# Why does an inverse-triangular antiferromagnet have a K/J moment but a K³/J² barrier?

**Question.** I am modelling a memory cell based on the inverse-triangular phase of Mn₃Ge. My model has three kagome sublattices with antiferromagnetic exchange $J$, and each spin has its own in-plane easy axis with anisotropy $K\ll J$. When I insert the rigid 120° state, the anisotropy energy doesn't depend on the in-plane angle at all. When I let the spins relax, I find a small net moment of order $K/J$ and a sixfold energy barrier that looks like $K^3/J^2$. Where do these powers come from, and what are the prefactors? I'd trust the answer more if it came out two different ways.

---

**Answer.** Both powers are right. The rigid state averages the three easy axes away. The anisotropy then has to act once to cant the spins, and the canted state acquires an angle-dependent energy at third order in $K$. Below are two derivations: a direct expansion of the three-spin energy, and a symmetry argument completed by a one-variable problem.

## The model

Take unit spins confined to the kagome plane, with angles $\phi_j$ on sublattices $j=0,1,2$ (indices modulo 3). The local easy axes lie at $\alpha_j=2\pi j/3$. The energy per trio of spins is

$$E=\sum_{j}\left[J\cos(\phi_{j+1}-\phi_j)+D\sin(\phi_{j+1}-\phi_j)\right]-K\sum_j\cos^2(\phi_j-\alpha_j),$$

with $J>0$, $D>0$, $K>0$. Here $J$ is the total coupling between two sublattices per trio, with all their bonds included, and the magnetic order repeats in every cell.

The Dzyaloshinskii–Moriya term $D$ selects the chirality. The inverse state is $\phi_j=\theta-2\pi j/3$: the spins turn by $-2\pi/3$ when the axes turn by $+2\pi/3$. Its energy to first order in $K$ is

$$E_{\rm inv}=-\tfrac32J-\tfrac{3\sqrt3}{2}D-\tfrac32K .$$

The direct state $\phi_j=\theta+2\pi j/3$ can put all three spins on their axes, which gives $E_{\rm inv}+3\sqrt3D-\tfrac32K$. To this order the inverse state is therefore lower if $D>K/(2\sqrt3)$. I assume this condition.

Now allow deviations from the rigid state:

$$\phi_j=\theta-\frac{2\pi j}{3}+\delta_j,\qquad \sum_j\delta_j=0 .$$

The constraint makes $\theta$ the collective angle. With $u_j=\delta_{j+1}-\delta_j$, the addition theorems turn the exchange and $D$ terms into

$$E_{\rm ex}=\sum_j\left(-\Gamma\cos u_j+B\sin u_j\right),\qquad \Gamma=\frac{J+\sqrt3D}{2},\quad B=\frac{\sqrt3J-D}{2}.$$

Since $2(\phi_j-\alpha_j)$ equals $\psi_j+2\delta_j$ modulo $2\pi$, with $\psi_j=2\theta-2\pi j/3$, the anisotropy is

$$E_K=-\tfrac32K-\frac K2\sum_j\cos(\psi_j+2\delta_j).$$

For $\delta_j=0$ the three cosines are spaced by 120° and sum to zero. That is the first-order cancellation you found.

## Derivation 1: relax the three spins at fixed θ

**Expand the energy.** The constraint gives $\sum_j u_j=0$ and $\sum_j u_j^2=3\sum_j\delta_j^2$. Counting $\delta_j$ as first order in $K/\Gamma$, the energy through third order in $K$ is

$$E=-3\Gamma-\tfrac32K+\frac{3\Gamma}{2}\sum_j\delta_j^2+K\sum_j\delta_j\sin\psi_j+K\sum_j\delta_j^2\cos\psi_j-\frac B6\sum_j u_j^3 .$$

**Find the canting.** The first two $\delta$-dependent terms are minimized by

$$\delta_j=-\varepsilon\sin\psi_j,\qquad \varepsilon=\frac{K}{3\Gamma}.$$

These deviations sum to zero, so they satisfy the constraint.

**Find the moment.** Write the net moment as a complex number, in units of one sublattice spin:

$$m=\sum_j e^{i\phi_j}\simeq i e^{i\theta}\sum_j e^{-2\pi i j/3}\delta_j .$$

Splitting $\sin\psi_j$ into exponentials leaves one nonvanishing sum, $\sum_j e^{-2\pi ij/3}\sin\psi_j=\tfrac{3i}{2}e^{-2i\theta}$. Therefore

$$m=\frac{3\varepsilon}{2}e^{-i\theta}=\frac{K}{J+\sqrt3D}\,e^{-i\theta}.$$

The moment has a magnitude independent of $\theta$ at this order, and it turns opposite to the spins. Relative to the saturated value 3, it is $K/[3(J+\sqrt3D)]$.

**Second-order energy.** Inserting $\delta_j$ into the quadratic and linear terms gives

$$E_2=-\frac{K^2}{6\Gamma}\sum_j\sin^2\psi_j=-\frac{K^2}{4\Gamma},$$

because $\sum_j\sin^2\psi_j=3/2$. There is still no angular dependence.

**Third-order energy.** A second-order correction to $\delta_j$ doesn't contribute here. It would enter multiplied by $3\Gamma\delta_j+K\sin\psi_j$, which vanishes at the first-order solution. So the two cubic terms can be evaluated with the $\delta_j$ already found.

For the anisotropy part, use $\sin^2\psi\cos\psi=(\cos\psi-\cos3\psi)/4$ and $3\psi_j=6\theta$ modulo $2\pi$:

$$K\sum_j\delta_j^2\cos\psi_j=-\frac34K\varepsilon^2\cos6\theta .$$

For the exchange part, $u_j=\sqrt3\,\varepsilon\cos(\psi_j-\pi/3)$, so

$$\sum_j u_j^3=-\frac{9\sqrt3}{4}\varepsilon^3\cos6\theta,\qquad -\frac B6\sum_j u_j^3=\frac{3\sqrt3}{8}B\varepsilon^3\cos6\theta .$$

Adding them and putting $\varepsilon=K/(3\Gamma)$ gives

$$E_3=-\lambda\cos6\theta,\qquad \lambda=\frac{K^3(6\Gamma-\sqrt3B)}{72\Gamma^3}=\frac{K^3\left(J+\tfrac{7}{\sqrt3}D\right)}{6(J+\sqrt3D)^3}.$$

The minima are at $\theta=0,\pi/3,2\pi/3,\dots$, and the maxima lie halfway between. The barrier per trio is

$$\boxed{\Delta E=2\lambda=\frac{K^3\left(J+\tfrac{7}{\sqrt3}D\right)}{3(J+\sqrt3D)^3}\;\longrightarrow\;\frac{1}{3}\frac{K^3}{J^2}\quad (D/J\to0)}$$

The limit is compatible with the stability condition when $K\ll D\ll J$.

## Derivation 2: symmetry, a sign change of K, and one variable

This route doesn't expand the energy at general $\theta$. It first determines which power of $K$ can carry which harmonic, then gets the amplitude from two symmetric states.

**Step 1: which harmonics can appear.** Let $F(\theta;K)$ be the energy after relaxing the $\delta_j$ at fixed $\theta$. Apart from the constant $-\tfrac32K$, the variables $K$ and $\theta$ enter the energy through

$$z=Ke^{2i\theta}\quad\text{and}\quad \bar z=Ke^{-2i\theta}.$$

The relative angles have positive stiffness $3\Gamma$, so the relaxed state depends analytically on $z$ and $\bar z$ near zero. Thus $F+\tfrac32K$ is a sum of terms

$$z^p\bar z^q=K^{p+q}e^{2i(p-q)\theta}.$$

Three symmetries restrict the sum:

- Moving every spin to the next sublattice while rotating it by $2\pi/3$ preserves the energy and maps $\theta\to\theta+4\pi/3$.
- Reversing all spins maps $\theta\to\theta+\pi$.
- The reflection $j\to-j$, $\phi\to-\phi$ maps $\theta\to-\theta$.

The first two together give period $\pi/3$ in $\theta$, so $p-q$ must be a multiple of 3. The lowest angle-dependent terms are $z^3$ and $\bar z^3$, and the reflection combines them into $K^3\cos6\theta$. The next angle-dependent terms have $p+q=5$. This fixes the power before any canting angle has been calculated.

The same argument fixes the form of the moment. To first order, $m=e^{i\theta}(az+b\bar z)$. The sublattice shift multiplies $m$ by $e^{2\pi i/3}$, whereas $e^{i\theta}z$ is unchanged by $\theta\to\theta+4\pi/3$. Hence $a=0$ and $m=bKe^{-i\theta}$.

**Step 2: easy and hard states differ by the sign of K.** Rotate all spins by $\pi/2$. The exchange and $D$ terms don't change, while each $\cos^2$ becomes $1-\cos^2$. Therefore

$$F(\theta+\pi/2;K)+\tfrac32K=F(\theta;-K)-\tfrac32K.$$

Write $e(K)=F(0;K)$. Because of the period $\pi/3$, the angle $\pi/2$ is equivalent to $\pi/6$, so the energy difference between the two symmetric states is

$$\Delta E=\left[e(-K)-\tfrac32K\right]-\left[e(K)+\tfrac32K\right].$$

This is odd in $K$, so every even order drops out.

**Step 3: solve the symmetric state.** At $\theta=0$ the reflection keeps spin 0 on its axis and leaves one free angle $\eta$:

$$\phi_0=0,\qquad \phi_1=-\left(\tfrac{2\pi}{3}+\eta\right),\qquad \phi_2=\tfrac{2\pi}{3}+\eta .$$

The energy is

$$E(\eta)=-\Gamma(2\cos\eta+\cos2\eta)+B(\sin2\eta-2\sin\eta)-K\left[2+\cos\left(\tfrac{2\pi}{3}+2\eta\right)\right].$$

Setting $dE/d\eta=0$ gives $K$ as an explicit function of the canting angle:

$$K=-\frac{\Gamma(\sin\eta+\sin2\eta)+B(\cos2\eta-\cos\eta)}{\sin(2\pi/3+2\eta)} .$$

Its expansion is $K=-2\sqrt3\Gamma\eta+(\sqrt3B-4\Gamma)\eta^2+\dots$, and inversion gives

$$\eta=-\frac{K}{2\sqrt3\Gamma}+\frac{\sqrt3B-4\Gamma}{24\sqrt3\Gamma^3}K^2+\dots$$

The moment is $m=1+2\cos(2\pi/3+\eta)\simeq-\sqrt3\eta=K/(2\Gamma)$. Thus $b=1/(2\Gamma)$, in agreement with the first derivation. The positive sign means that the moment points along spin 0.

**Step 4: integrate over K.** Since $E$ is stationary in $\eta$, the derivative $de/dK$ comes from the explicit $K$ dependence alone:

$$\frac{de}{dK}=-2-\cos\left(\tfrac{2\pi}{3}+2\eta\right)=-\frac32+\sqrt3\eta-\eta^2+\dots$$

Insert $\eta(K)$ and integrate from $e(0)=-3\Gamma$:

$$e(K)=-3\Gamma-\tfrac32K-\frac{K^2}{4\Gamma}+\frac{\sqrt3B-6\Gamma}{72\Gamma^3}K^3+\dots$$

In $\Delta E$ the linear terms cancel within each bracket, and the quadratic terms cancel each other. What remains is

$$\Delta E=\frac{6\Gamma-\sqrt3B}{36\Gamma^3}K^3,$$

which is the boxed result. By Step 1, the angular dependence at this order is a pure $\cos6\theta$, so this difference is the full barrier between neighbouring minima.

## What it means for a memory cell

Here is a model cell with assumed values $J=$ 20 meV, $D=$ 1 meV and $K=$ 1 meV. They are not measured parameters of Mn₃Ge.

| Quantity | Model value |
|---|---|
| Moment relative to saturation | 1.53 % |
| Barrier per trio, from the formula | 7.81 × 10⁻⁴ meV |
| Barrier per trio, from the unexpanded one-angle equations | 7.80 × 10⁻⁴ meV |

The two barriers agree to within one percent.

If $N$ trios rotate together, their barriers add. A stability factor $N\Delta E/(k_BT)=$ 40 at 300 K then requires $N=$ 1.32 × 10⁶ trios. At fixed $J$ and $D$, this number scales as $K^{-3}$: halving $K$ halves the moment but makes the required volume eight times larger.

The relative moment $|m|/3$ and the barrier per trio $\Delta E/J$, both from the leading-order formulas, are plotted against $K$ on logarithmic axes, with $J=$ 20 meV and $D=$ 1 meV held fixed. Both are straight lines, with slope 1 for the moment and slope 3 for the barrier, so the barrier falls much faster as the anisotropy is reduced.

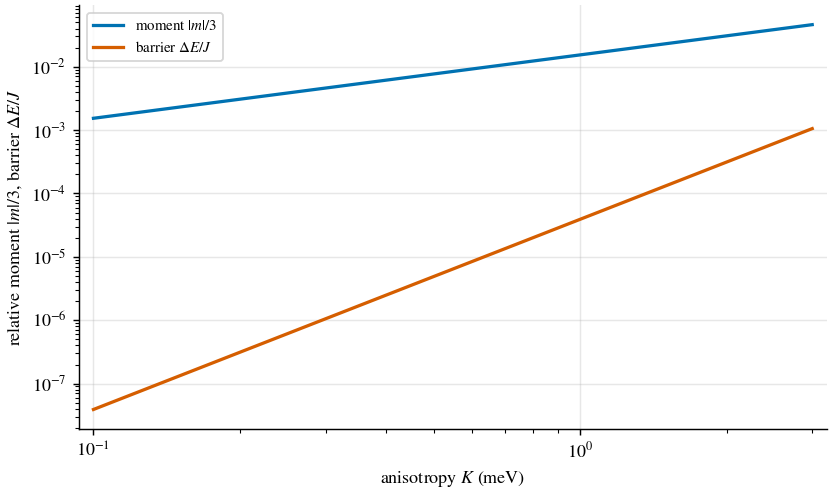

## What each route assumes

**Both routes** assume:

- classical unit spins that stay in the kagome plane;
- the same three-sublattice pattern in every cell;
- equal couplings for the three sublattice pairs and equal anisotropies on axes 120° apart;
- the inverse chirality, with $D>K/(2\sqrt3)$ to first order in $K$;
- $K\ll J+\sqrt3D$, with relative angles that relax fully at each $\theta$.

**Derivation 1** uses a power expansion in the three small deviations. It doesn't need the sixfold symmetry as an input, because $\cos6\theta$ emerges from the sums.

**Derivation 2** needs the threefold sublattice symmetry, spin reversal and the reflection from the start. It also uses the purely quadratic form of the local anisotropy, since that is what turns a 90° rotation into $K\to-K$. In return, the powers of $K$ follow without solving for the canting, and the prefactor needs one angle instead of three.